# How the efficiency of chip-to-chip coils responds to a change

## The question

Two coils on facing chips transfer power at 1 GHz. The model pair has these assumed parameters: coupling coefficient $k$ = 0.15, quality factors $Q_1$ = 12 and $Q_2$ = 10, and inductances $L_1$ = 6 nH and $L_2$ = 4 nH. The secondary feeds a resistive load through a series capacitor, and both are set for maximum efficiency.

One condition is now changed, and each change starts again from this baseline:

- **A.** The chips move apart until $k$ is halved.
- **B.** The secondary gets twice as many turns at the same $k$ and $Q_2$.
- **C.** The series resistance of the secondary doubles.
- **D.** The frequency doubles.
- **E.** The secondary capacitor is too large by 10 percent.

In which direction does the efficiency move, and by how much?

## The maximum efficiency

Phasors vary as $e^{j\omega t}$ and are peak amplitudes. Each coil is an inductance in series with a resistance, $R_i=\omega L_i/Q_i$, and coil capacitances are left out of the model. The mutual inductance is $M=k\sqrt{L_1L_2}$. The load, with its lossless capacitor, has impedance $R_L+jX_L$. With $I_1$ counted positive into the dotted primary terminal and $I_2$ positive out of the dotted secondary terminal, the secondary loop obeys

$$
0=-j\omega M I_1+\left[R_2+R_L+j(\omega L_2+X_L)\right]I_2 .
$$

Efficiency $\eta$ means load power divided by the power entering the primary coil. Losses inside the source are not counted. The input power equals the sum of the powers in $R_1$, $R_2$ and $R_L$, so

$$
\eta=\frac{R_L|I_2|^2}{R_1|I_1|^2+(R_2+R_L)|I_2|^2}
=\frac{R_L}{R_2+R_L+\dfrac{R_1\left[(R_2+R_L)^2+X^2\right]}{\omega^2M^2}},
$$

where $X=\omega L_2+X_L$ is the net secondary reactance. For any $R_L$ the denominator is smallest at $X=0$. The series capacitor that achieves this is $C_2=1/(\omega^2L_2)$.

Now define

$$
x=\frac{R_L}{R_2},\qquad K=\frac{\omega^2M^2}{R_1R_2}=k^2Q_1Q_2,\qquad s=\sqrt{1+K}.
$$

At $X=0$ the efficiency becomes

$$
\eta=\frac{Kx}{(1+x)(1+x+K)},\qquad
\frac1\eta=\frac{1}{K}\left(x+\frac{s^2}{x}+1+s^2\right).
$$

The sum $x+s^2/x$ is at least $2s$, with equality at $x=s$. The optimum load is therefore $R_L=sR_2$, and

$$
\boxed{\;\eta_{\max}=\frac{k^2Q_1Q_2}{\left[1+\sqrt{1+k^2Q_1Q_2}\right]^2}=\frac{s-1}{s+1}\;}
$$

The second form follows from $K=(s-1)(s+1)$.

The two factors of this result can be read from the circuit. The tuned secondary adds a resistance $\omega^2M^2/(R_2+R_L)=(s-1)R_1$ to the primary. A fraction $(s-1)/s$ of the input power therefore crosses to the secondary. Of that power, a fraction $s/(s+1)$ reaches the load. The product is $\eta_{\max}$.

## Three rules for predicting a change

**Rule 1: a change of $K$ with the load readjusted.** Differentiating the boxed result gives

$$
\frac{d\ln\eta_{\max}}{d\ln K}=\frac1{\sqrt{1+K}}=\frac1s .
$$

Efficiency rises with $K$, but less than proportionally. Let $K$ be multiplied by $r\neq1$, so that $s$ goes from $s_0$ to $s_1$. The exponent $1/s$ falls steadily as $K$ grows, so its average over the change lies between its two end values. This gives

$$
r^{1/s_1}<\frac{\eta_1}{\eta_0}<r^{1/s_0},
$$

for increases and decreases alike.

**Rule 2: a wrong load resistance.** Put $x=ms$, so that $m$ is the load resistance divided by its optimum value. Then

$$
\frac{\eta}{\eta_{\max}}=\frac{1}{1+\dfrac{s}{(1+s)^2}\left(m+\dfrac1m-2\right)} .
$$

A load too large by some factor costs as much as one too small by the same factor. Since $(s-1)^2>0$, the coefficient $s/(1+s)^2$ is below $1/4$, which limits the loss without any knowledge of $K$.

**Rule 3: a wrong capacitor.** Keep $x=s$ and let $\xi=X/R_2$. The reactance adds $\xi^2/(Ks)$ to $1/\eta$, so

$$
\frac{\eta}{\eta_{\max}}=\frac{1}{1+\dfrac{\xi^2}{s(1+s)^2}} .
$$

The sign of $X$ drops out: inductive and capacitive net reactances of equal size lower the efficiency equally.

## The baseline

The assumed values give $R_1$ = 3.14 Ω and $R_2$ = 2.51 Ω. Although $k^2$ is 0.0225, the product with the two quality factors is $K_0$ = 2.70, and $s_0$ = 1.92. The maximum efficiency is $\eta_0$ = 0.316, reached with $R_L$ = 4.83 Ω and $C_2$ = 6.33 pF.

## A. The coupling coefficient is halved

**Reasoning.** $K$ contains $k^2$, so it falls to one quarter. The efficiency falls, but the exponent in Rule 1 is below one, so more than a quarter of it remains. With the new $s_A$ = 1.29, the rule places the ratio $\eta_A/\eta_0$ between 0.343 and 0.486.

**Calculation.** With the load readjusted, $\eta_A$ = 0.128, and the ratio is 0.406.

Suppose instead that the load stays at its old resistance. It is then too large by $m=s_0/s_A$. Since $1+K_0/4$ exceeds $(1+K_0)/4$, this $m$ is below 2. Rule 2 then guarantees more than $8/9$ of the readjusted efficiency. Direct calculation gives 0.123, which is a fraction 0.962 of the readjusted value. The larger part of the fall comes from the lost coupling and cannot be recovered by adjusting the load.

## B. The secondary turns are doubled

**Reasoning.** In the model, doubling the turns multiplies both $L_2$ and $R_2$ by four. This keeps $Q_2$ fixed, while $M$ doubles at constant $k$. In $K=\omega^2M^2/(R_1R_2)$ the numerator and denominator both grow fourfold. The maximum efficiency does not change. What changes is the load that reaches it: $R_L=sR_2$ must grow fourfold, and $C_2$ must fall to one quarter.

If the capacitor is readjusted but the resistance is not, then $m=1/4$ and $m+1/m-2=9/4$. Rule 2 predicts a fall, with more than $16/25$ of the efficiency left.

**Calculation.** The new optimum load is 19.3 Ω, and with it the efficiency is again 0.316. With the old load resistance it is 0.210, a ratio of 0.664 to the baseline.

The turns ratio thus serves to fit the coils to a given load. It does not raise the maximum efficiency at fixed $k$, $Q_1$ and $Q_2$.

## C. The secondary resistance is doubled

**Reasoning.** $Q_2$ and $K$ are halved, so the efficiency falls but stays above half its old value. Rule 1 places the ratio between 0.636 and 0.697. Doubling $R_1$ instead would have the same effect on the maximum efficiency, because $K$ contains the product $Q_1Q_2$.

The optimum load moves upward even though $s$ falls. This follows from

$$
R_L^2=s^2R_2^2=R_2^2+\frac{\omega^2M^2R_2}{R_1}.
$$

When $R_2$ doubles, the first term grows fourfold and the second twofold. The optimum $R_L$ therefore grows by a factor between $\sqrt2$ and 2.

**Calculation.** With the load readjusted, $\eta_C$ = 0.210, a ratio of 0.666. The optimum load resistance grows by a factor of 1.59.

## D. The frequency is doubled

**Reasoning.** The answer depends on how the resistances vary. The model assumes that $R_1$ and $R_2$ grow as $\sqrt f$, while $L_1$, $L_2$ and $k$ stay fixed. Each quality factor then grows as $\sqrt f$, and $K$ grows as $f$. Doubling the frequency doubles $K$, so the efficiency rises, but by a factor below 2. Rule 1 places the ratio between 1.32 and 1.43.

**Calculation.** At 2 GHz, with the load and capacitor readjusted, $\eta_D$ = 0.433, a ratio of 1.37.

Changes C and D multiply $K$ by $1/2$ and by 2, but their effects do not cancel. The exponent $1/s$ is larger below $K_0$ than above it, so the product of the two efficiency ratios is below one; here it is 0.914.

## E. The capacitor is too large

**Reasoning.** The secondary is no longer resonant, so the efficiency falls. Let $\delta$ be the fractional excess of the capacitance. The net reactance is

$$
X=\omega L_2\left(1-\frac1{1+\delta}\right)=\omega L_2\frac{\delta}{1+\delta},
\qquad \xi=Q_2\frac{\delta}{1+\delta}.
$$

At fixed primary current, the load power is multiplied by $1/[1+\xi^2/(1+s)^2]$. The input power falls as well, because less power crosses to the secondary. The efficiency ratio must therefore lie between this factor, 0.912, and one.

**Calculation.** Here $\xi$ = 0.909. With the load resistance unchanged, $\eta_E$ = 0.301, a ratio of 0.952.

## The answers together

| Change | Adjustment | Predicted ratio to baseline | Calculated ratio | Efficiency |
|---|---|---|---|---|
| A: $k$ halved | load readjusted | 0.343 to 0.486 | 0.406 | 0.128 |
| B: turns doubled | load and capacitor readjusted | 1 | 1 | 0.316 |
| B: turns doubled | capacitor readjusted | 0.640 to 1 | 0.664 | 0.210 |
| C: $R_2$ doubled | load readjusted | 0.636 to 0.697 | 0.666 | 0.210 |
| D: $f$ doubled | load and capacitor readjusted | 1.32 to 1.43 | 1.37 | 0.433 |
| E: $C_2$ too large | none | 0.912 to 1 | 0.952 | 0.301 |

To predict a further change within this model, first find what it does to $k^2Q_1Q_2$. That product fixes the attainable efficiency. Then compare the actual load resistance and capacitor with their new optimum values, which shows how much of the attainable efficiency is lost.

The plot below shows the efficiency against the load resistance for the baseline ($k$ = 0.15, $Q_1$ = 12, $Q_2$ = 10, $L_1$ = 6 nH and $L_2$ = 4 nH at 1 GHz) and for changes A, B and D made from it, with the capacitor always set for $X=0$. Halving $k$ lowers the peak and doubling the frequency raises it. Doubling the secondary turns leaves its height unchanged but moves it from 4.83 Ω to 19.3 Ω.

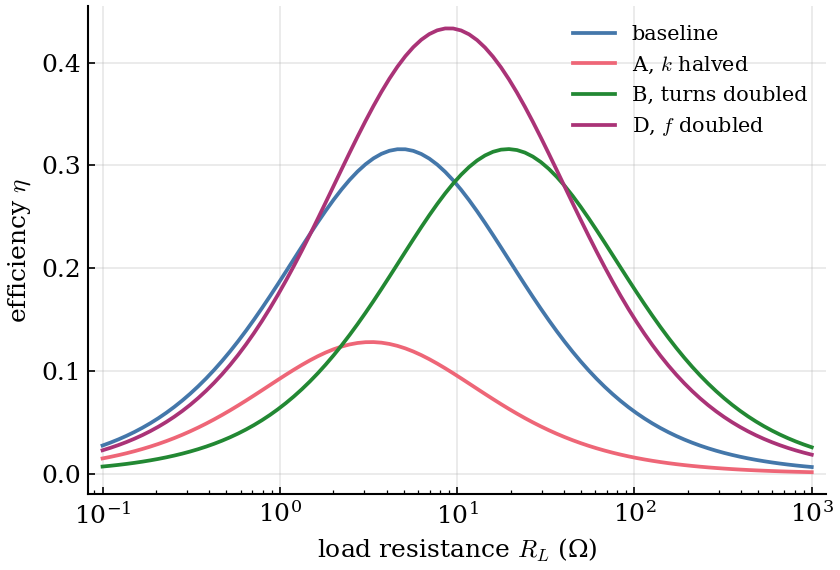

